An amorphous chalcogenide layer heats itself, and its current grows with temperature. In this one-temperature model, the steady state at fixed voltage is found by repetition: compute the current at the present $T$, then the new $T$ from the Joule heat, starting at 300 K. The loop gain $g$ is $dT_\text{new}/dT$ at the steady state.

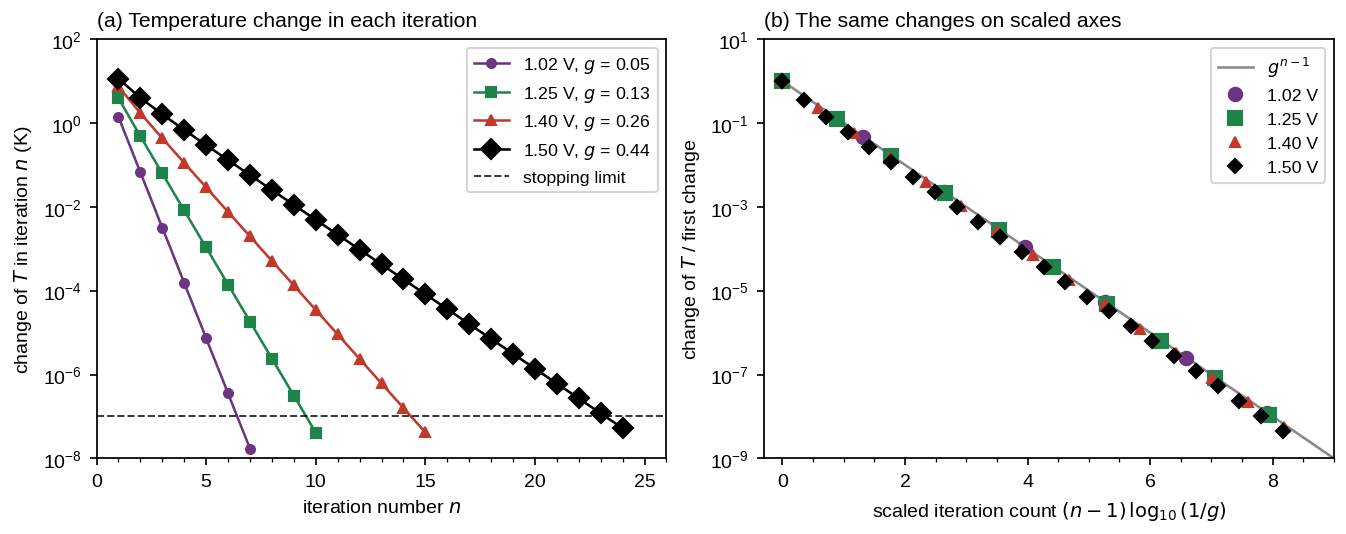

**1. What does a hundredfold tighter stopping limit cost at 1.50 V?**

Follow the black diamonds in (a) down two decades and count. The count should average $2/\log_{10}(1/0.44)\approx5.6$ iterations; the purple line needs fewer than two.

**2. In (b), why do the black diamonds run below the grey line, yet parallel to it?**

The deficit arises in the first few steps. There the layer is still cooler than its steady state, and the local gain is smaller than $g$, so the changes shrink faster. Later the ratio settles at $g$, but the early head start remains.

**3. Does stopping at a change below $10^{-7}$ K guarantee an error below $10^{-7}$ K?**

Only if $g\le 1/2$. The changes still to come form a geometric series, with sum $g/(1-g)$ times the last change. For black that factor is 0.79; at $g=0.99$ it would be 99. Since $g\to1$ at the switching threshold, a fixed limit gives the least accuracy there.

Timing: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
